# Effective diffusivity of one species through a stagnant mixture

When one species $i$ moves through a gas mixture whose other components are at rest, its molar flux is

$$
\mathbf N_i=-\frac{c\,D_{i,\mathrm{eff}}}{1-x_i}\,\nabla x_i,
\qquad
D_{i,\mathrm{eff}}=\frac{1-x_i}{\sum_{j\ne i}x_j/D_{ij}} . \tag{1}
$$

Here $c$ is the total molar concentration, the $x$ are mole fractions and $D_{ij}$ is the binary diffusion coefficient of the pair $i$, $j$. For a trace species, $x_i\to0$, this becomes

$$
\mathbf N_i=-c\,D_{i,\mathrm{eff}}\nabla x_i,
\qquad
\frac{1}{D_{i,\mathrm{eff}}}=\sum_{j\ne i}\frac{x_j}{D_{ij}} . \tag{2}
$$

## Conventions

The gas is ideal, its temperature $T$ and pressure $p$ are uniform, and no external force acts on it. The concentration $c=p/RT$ and the number density $n=p/k_\mathrm{B}T$ are therefore uniform too.

Species $k$ has concentration $c_k=cx_k$, mean velocity $\mathbf u_k$ in the reactor frame and molar flux $\mathbf N_k=c_k\mathbf u_k$. Its flux relative to the molar average velocity is

$$
\mathbf J_k=\mathbf N_k-x_k\sum_l\mathbf N_l .
$$

We call the species $j\ne i$ the **carrier**. The carrier is **stagnant** when $\mathbf N_j=0$ for each of its components, and then $\mathbf J_i=(1-x_i)\mathbf N_i$. We take $0<x_i<1$.

The binary coefficient is defined by Fick's law, $\mathbf J_i=-cD_{ij}\nabla x_i$, in a mixture of $i$ and $j$ at the same $T$ and $p$. If $j$ is at rest in that binary mixture, the law reads

$$
\mathbf N_i=-\frac{c\,D_{ij}}{1-x_i}\,\nabla x_i . \tag{3}
$$

The effective diffusivity is defined in the same way for the full mixture, by $\mathbf J_i=-cD_{i,\mathrm{eff}}\nabla x_i$. The first half of (1) is this definition written for a stagnant carrier. Its factor $1/(1-x_i)$ accounts for the molar flow that the moving species itself creates. What has to be derived is the second half. With the abbreviation

$$
\Lambda=\sum_{j\ne i}\frac{x_j}{D_{ij}},
$$

it is equivalent to the statement $\mathbf N_i=-c\,\nabla x_i/\Lambda$.

## Route 1: a force balance between interpenetrating fluids

### Step 1. Balance pressure against friction

Treat each species as a continuous fluid. The force per unit volume that drives species $k$ is $-\nabla p_k$, where $p_k=x_kcRT$ is its partial pressure. Every other species $l$ opposes it with a friction force proportional to both concentrations and to the relative velocity. With inertia and viscous stress left out of the balance,

$$
-\nabla p_k=\sum_{l\ne k}f_{kl}\,c_kc_l\,(\mathbf u_k-\mathbf u_l).
$$

Newton's third law requires $f_{kl}=f_{lk}$. We take each $f_{kl}$ to be a property of the pair at the given $T$ and $p$, independent of composition. Since $c_kc_l(\mathbf u_k-\mathbf u_l)=c\,(x_l\mathbf N_k-x_k\mathbf N_l)$, division by $-cRT$ gives

$$
\nabla x_k=\sum_{l\ne k}\frac{f_{kl}}{RT}\,(x_k\mathbf N_l-x_l\mathbf N_k).
$$

### Step 2. Fix the friction coefficients

In a binary mixture $x_l=1-x_k$, so the bracket equals $x_k(\mathbf N_k+\mathbf N_l)-\mathbf N_k=-\mathbf J_k$. The balance becomes $\mathbf J_k=-(RT/f_{kl})\nabla x_k$, and comparison with Fick's law gives

$$
f_{kl}=\frac{RT}{c\,D_{kl}} . \tag{4}
$$

Because $f_{kl}$ does not depend on composition, this value carries over to the full mixture. The result is the set of Stefan–Maxwell equations,

$$
\nabla x_k=\sum_{l\ne k}\frac{x_k\mathbf N_l-x_l\mathbf N_k}{c\,D_{kl}} . \tag{5}
$$

### Step 3. Stop the carrier

Write (5) for $k=i$ and put every $\mathbf N_j=0$. The flux $\mathbf N_i$ is then a common factor of the remaining terms:

$$
\nabla x_i=-\frac{\mathbf N_i}{c}\sum_{j\ne i}\frac{x_j}{D_{ij}}=-\frac{\Lambda}{c}\,\mathbf N_i . \tag{6}
$$

Hence $\mathbf N_i=-c\,\nabla x_i/\Lambda$ and $\mathbf J_i=-c\,(1-x_i)\nabla x_i/\Lambda$. The definition of the effective diffusivity gives $D_{i,\mathrm{eff}}=(1-x_i)/\Lambda$, which is (1). Letting $x_i\to0$ gives (2).

### Step 4. Check the carrier equations

Now write (5) for a carrier species $j$. Terms that couple two carrier species vanish because both fluxes are zero. The term that couples $j$ to $i$ remains:

$$
\nabla x_j=\frac{x_j}{c\,D_{ij}}\,\mathbf N_i . \tag{7}
$$

Each carrier component thus develops a partial-pressure gradient that holds it in place against the drag of $i$. The sum of (7) over $j$ is $\Lambda\mathbf N_i/c$, which cancels (6), as $\sum_kx_k=1$ demands. The diffusion coefficients between carrier species appear in neither equation.

## Route 2: collision statistics and velocity memory

This route follows molecules and uses neither the friction law nor (5). It finds how long species $i$ remembers its velocity, and converts that memory into a flux.

### Step 1. Specify the collisions

A molecule of $i$, of mass $m_i$, meets molecules of $j$, of mass $m_j$, at random instants with the rate $nx_jK_{ij}$. The rate coefficient $K_{ij}=K_{ji}$ is taken to be independent of the relative speed. Collisions are elastic, binary and isotropic in the centre-of-mass frame, and encounters with different species are independent events.

Each carrier partner is drawn afresh from a Maxwell distribution at temperature $T$ with zero mean velocity. This is how the stagnant carrier enters. The carrier densities are held at their local values.

Let the molecule have velocity $\mathbf v$ and its partner $\mathbf w$. A collision preserves the centre-of-mass velocity and the magnitude of the relative velocity, and turns the latter into a random unit direction $\hat{\mathbf e}$:

$$
\mathbf v'=\frac{m_i\mathbf v+m_j\mathbf w}{m_i+m_j}+\frac{m_j}{m_i+m_j}\,\lvert\mathbf v-\mathbf w\rvert\,\hat{\mathbf e}.
$$

The direction $\hat{\mathbf e}$ averages to zero. So does $\mathbf w$, because a rate independent of speed does not favour any partner velocity. The mean change per collision is

$$
\langle\mathbf v'\rangle-\mathbf v=-\frac{\mu_{ij}}{m_i}\,\mathbf v,
\qquad
\mu_{ij}=\frac{m_im_j}{m_i+m_j}. \tag{8}
$$

### Step 2. Find the velocity memory

Take a region that holds $M$ molecules of $i$, labelled by $a$, and let $z$ point along the concentration gradient. Define the sums

$$
Z=\sum_a z_a,\qquad U=\frac{dZ}{dt}=\sum_a v_{z,a}.
$$

A collision between two molecules of $i$ conserves their total momentum and leaves $U$ unchanged. Following $U$ therefore removes these collisions from the problem, whatever the value of $x_i$.

In a time $dt$ each molecule meets species $j$ with probability $nx_jK_{ij}\,dt$ and suffers the mean change (8). Summing over molecules and over carrier species shows that the expected change of $U$ is $-\gamma U\,dt$, with

$$
\gamma=\frac{n}{m_i}\sum_{j\ne i}x_j\,\mu_{ij}K_{ij}. \tag{9}
$$

The expected value of $U$ a time $s$ after it had the value $U(0)$ is thus $U(0)e^{-\gamma s}$.

Elastic collisions with Maxwellian partners preserve the equilibrium state, in which species $i$ is uniform and Maxwellian. Denote averages in this state by $\langle\cdots\rangle_0$. The molecular velocities in it are independent, so equipartition gives $\langle U^2\rangle_0=Mk_\mathrm{B}T/m_i$, and the correlation function is

$$
C(s)=\langle U(s)\,U(0)\rangle_0=\frac{Mk_\mathrm{B}T}{m_i}\,e^{-\gamma s}. \tag{10}
$$

### Step 3. Turn the memory into a flux

At $t=0$ prepare species $i$ with Maxwellian velocities and a concentration proportional to $1+\kappa z$. Here $z$ is measured from the centre of the region and $\kappa=c_i^{-1}\,dc_i/dz$. Relative to equilibrium, each initial configuration has the statistical weight $\prod_a(1+\kappa z_a)$, which is $1+\kappa Z(0)$ to first order in $\kappa$. Since $\langle U\rangle_0=0$, the mean of $U$ at a later time is

$$
\langle U(t)\rangle=\kappa\,\langle U(t)\,Z(0)\rangle_0 .
$$

The region is taken large enough that its boundaries play no part during the time $t$. Trace the positions back along the trajectories, $Z(0)=Z(t)-\int_0^tU(t')\,dt'$. In equilibrium, positions and velocities at the same instant are independent, so $\langle U(t)Z(t)\rangle_0=0$. What remains is

$$
\langle U(t)\rangle=-\kappa\int_0^tC(s)\,ds
=-\kappa\,\frac{Mk_\mathrm{B}T}{m_i\gamma}\left(1-e^{-\gamma t}\right).
$$

The mean velocity of the species is $\langle U\rangle/M$, and its flux is $c_i$ times this. For $\gamma t\gg1$ the exponential has decayed. With $c_i\kappa=c\,dx_i/dz$, and in vector form,

$$
\mathbf N_i=-c\,D_*\nabla x_i,
\qquad
D_*=\frac{k_\mathrm{B}T}{m_i\gamma}=\frac{k_\mathrm{B}T}{n\sum_{j\ne i}x_j\,\mu_{ij}K_{ij}} . \tag{11}
$$

### Step 4. Eliminate the collision parameters

Apply (11) to a carrier with a single component $j$, for which $x_j=1-x_i$. Comparison with the binary law (3) gives

$$
D_{ij}=\frac{k_\mathrm{B}T}{n\,\mu_{ij}K_{ij}} . \tag{12}
$$

This coefficient is symmetric in $i$ and $j$ and independent of composition. Substituting $n\mu_{ij}K_{ij}=k_\mathrm{B}T/D_{ij}$ into (11) for the full mixture gives $1/D_*=\Lambda$. Hence $\mathbf N_i=-c\,\nabla x_i/\Lambda$ and $D_{i,\mathrm{eff}}=(1-x_i)D_*=(1-x_i)/\Lambda$, which is again (1). The limit $x_i\to0$ gives (2).

The reciprocals of the binary coefficients add because each is proportional to a rate of velocity loss, and the rates of independent collision processes add in (9).

## What each route assumes

Both routes assume an ideal gas at uniform $T$ and $p$, no external forces and a stagnant carrier. Neither needs $x_i$ to be small to reach (1). That premise enters in the passage to (2), where $1/\Lambda=D_{i,\mathrm{eff}}/(1-x_i)$ is replaced by $D_{i,\mathrm{eff}}$.

| | Route 1 | Route 2 |
|---|---|---|
| Description | Continuous fluids | Molecules with random collisions |
| Interaction | Pairwise friction, linear in relative velocity | Elastic, isotropic collisions at a rate independent of speed |
| Additivity over the carrier | Postulated in the friction law | Follows from independent encounters |
| $D_{ij}$ independent of composition | Postulated through $f_{ij}$ | Derived in (12) |
| Stagnant carrier | $\mathbf N_j=0$ | Maxwellian partners of zero mean velocity |
| Slow variation | Inertia and viscous stress left out | First order in $\kappa$, and $\gamma t\gg1$ |
| Further result | Carrier gradients (7) | $D_{ij}$ and the memory time $1/\gamma$ |

**Route 1 needs no collision model.** It holds for any gas that obeys the pairwise friction law, and it takes the $D_{ij}$ as inputs. It also shows what the stagnant condition removes. If the carrier species move, (5) for $k=i$ rearranges to

$$
\mathbf N_i=c_i\bar{\mathbf u}-\frac{c}{\Lambda}\nabla x_i,
\qquad
\bar{\mathbf u}=\frac{1}{\Lambda}\sum_{j\ne i}\frac{x_j\mathbf u_j}{D_{ij}} .
$$

A carrier that moves as a whole therefore adds plain convection to (1). If its components move at different velocities, species $i$ is carried along with their friction-weighted mean.

**Route 2 needs a separation of scales.** Define the thermal speed $v_T=\sqrt{k_\mathrm{B}T/m_i}$ and the memory length $\ell=v_T/\gamma$, so that $D_*=v_T\ell$. The region of Step 3 must be large compared with $\ell$ and small compared with $1/\lvert\kappa\rvert$. By (11) the drift speed is $\lvert u_i\rvert=D_*\lvert\kappa\rvert$, so the condition is

$$
\lvert\kappa\rvert\,\ell=\frac{\lvert u_i\rvert}{v_T}\ll1 . \tag{13}
$$

In return for its narrower collision model, Route 2 supplies the coefficient that Route 1 postulates. Equations (4) and (12) give $f_{ij}=N_\mathrm{A}^2\,\mu_{ij}K_{ij}$, where $N_\mathrm{A}$ is the Avogadro constant.

## Model example: trace TEOS in N₂–O₂

### The effective diffusivity

Introduce the carrier fractions $y_j=x_j/(1-x_i)$, which sum to one. Equation (1) becomes

$$
\frac{1}{D_{i,\mathrm{eff}}}=\sum_{j\ne i}\frac{y_j}{D_{ij}} . \tag{14}
$$

The effective diffusivity is the weighted harmonic mean of the binary coefficients, and it depends on composition through the carrier fractions.

Take tetraethyl orthosilicate (TEOS) as species $i$ at 950 K and 200 Pa, in a carrier with an N₂ fraction of 0.8 and an O₂ fraction of 0.2. The masses are 208.33 amu for TEOS, 28.01 amu for N₂ and 32.00 amu for O₂. In the model, TEOS does not react in the gas and collides as in Route 2, with an assumed rate coefficient of 1.0 × 10⁻¹⁵ m³/s for both partners. All the numbers that follow belong to this model.

| Partner | $\mu_{ij}$ (amu) | $D_{ij}$ from (12) (cm²/s) |
|---|---|---|
| N₂ | 24.69 | 209.8 |
| O₂ | 27.74 | 186.7 |

Equation (14) gives $D_{i,\mathrm{eff}}$ = 204.7 cm²/s, between the two binary values. At a TEOS fraction of 0.001, (9) gives a memory time of 541 ns and a memory length of 0.105 mm. Equation (11) then gives $D_*$ = 204.9 cm²/s, and multiplication by $1-x_i$ returns the same effective diffusivity.

### The flux across a stagnant layer

Let a plane layer extend from $z=0$ to a wafer at $z=L$, with TEOS fractions $x_0$ and $x_L<x_0$ at its two faces. The carrier fractions have the values $y_j^0$ at $z=0$, where (14) gives the effective diffusivity $D_0$. In the steady state $N_i$ is independent of $z$, and (7) integrates to

$$
x_j(z)=(1-x_0)\,y_j^0\exp\!\left(\frac{N_iz}{cD_{ij}}\right).
$$

Put $\phi=N_iL/(cD_0)$ and $r_j=D_0/D_{ij}$, so that $\sum_jy_j^0r_j=1$. The carrier mole fractions at the wafer must sum to $1-x_L$:

$$
\sum_{j\ne i}y_j^0\,e^{r_j\phi}=\frac{1-x_L}{1-x_0}. \tag{15}
$$

The left side increases with $\phi$, so (15) fixes a unique flux. Two simpler estimates follow from holding the diffusivity at $D_0$ and integrating either (1) or the trace law (2):

$$
N_\mathrm{fixed}=\frac{cD_0}{L}\ln\frac{1-x_L}{1-x_0},
\qquad
N_\mathrm{trace}=\frac{cD_0}{L}\,(x_0-x_L).
$$

By Jensen's inequality the left side of (15) is at least $e^\phi$, so $N_i\le N_\mathrm{fixed}$. Its logarithm expands as $\phi+\tfrac12\sigma^2\phi^2+\dots$, with $\sigma^2=\sum_jy_j^0(r_j-1)^2$. To leading order, therefore, $1-N_i/N_\mathrm{fixed}=\tfrac12\sigma^2\phi$.

With the carrier above at $z=0$, $\sigma^2$ = 0.00232. For a layer 10 mm thick and $x_L=x_0/2$, the roots of (15) are as follows.

| $x_0$ | $N_i$ (mol m⁻² s⁻¹) | $N_i/N_\mathrm{trace}$ | $1-N_i/N_\mathrm{fixed}$ |
|---|---|---|---|
| 0.001 | 2.59 × 10⁻⁵ | 1.0008 | 5.8 × 10⁻⁷ |
| 0.01 | 2.61 × 10⁻⁴ | 1.0076 | 5.9 × 10⁻⁶ |
| 0.1 | 0.00280 | 1.0813 | 6.3 × 10⁻⁵ |
| 0.5 | 0.0210 | 1.6211 | 4.8 × 10⁻⁴ |

The ratio in (13) is largest at the wafer, where $c_i$ is smallest. It reaches 0.017 in the last row and is smaller in the others, so all four cases meet the scale condition of Route 2.

In the last row the drag of TEOS raises the O₂ fraction of the carrier from 0.200 at $z=0$ to 0.208 at the wafer. This separation changes the flux by less than one part in a thousand, whereas the flux exceeds the trace estimate by more than half. In the first row the trace law (2) reproduces the flux to better than one part in a thousand.

Compared with the flux $N_i$ from (15), the estimate $N_\mathrm{fixed}$ is about three orders of magnitude closer than $N_\mathrm{trace}$ at every $x_0$ from 0.001 to 0.5. The plot shows both relative differences for $x_L=x_0/2$ and an N₂ fraction of 0.8 in the carrier at $z=0$. Both grow in proportion to $x_0$ while TEOS is dilute, but in this mixture the flow that TEOS itself creates matters far more than the separation of the carrier.

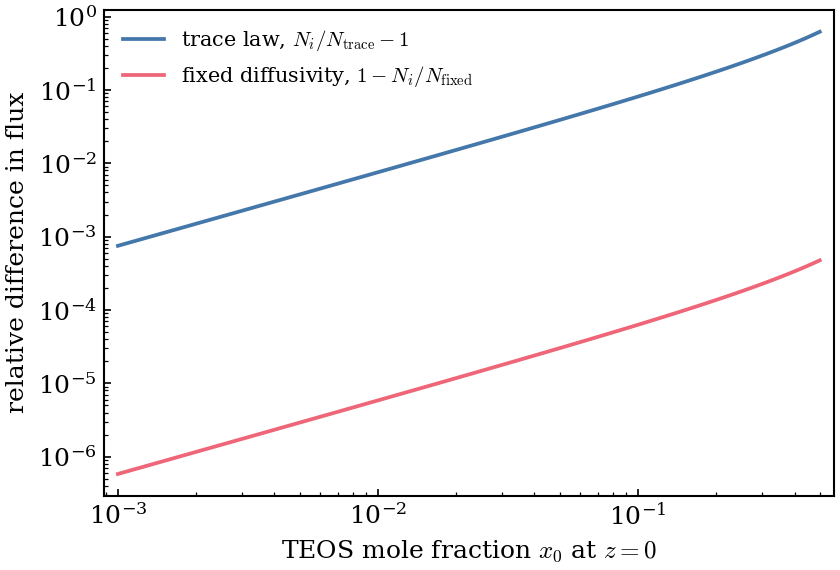

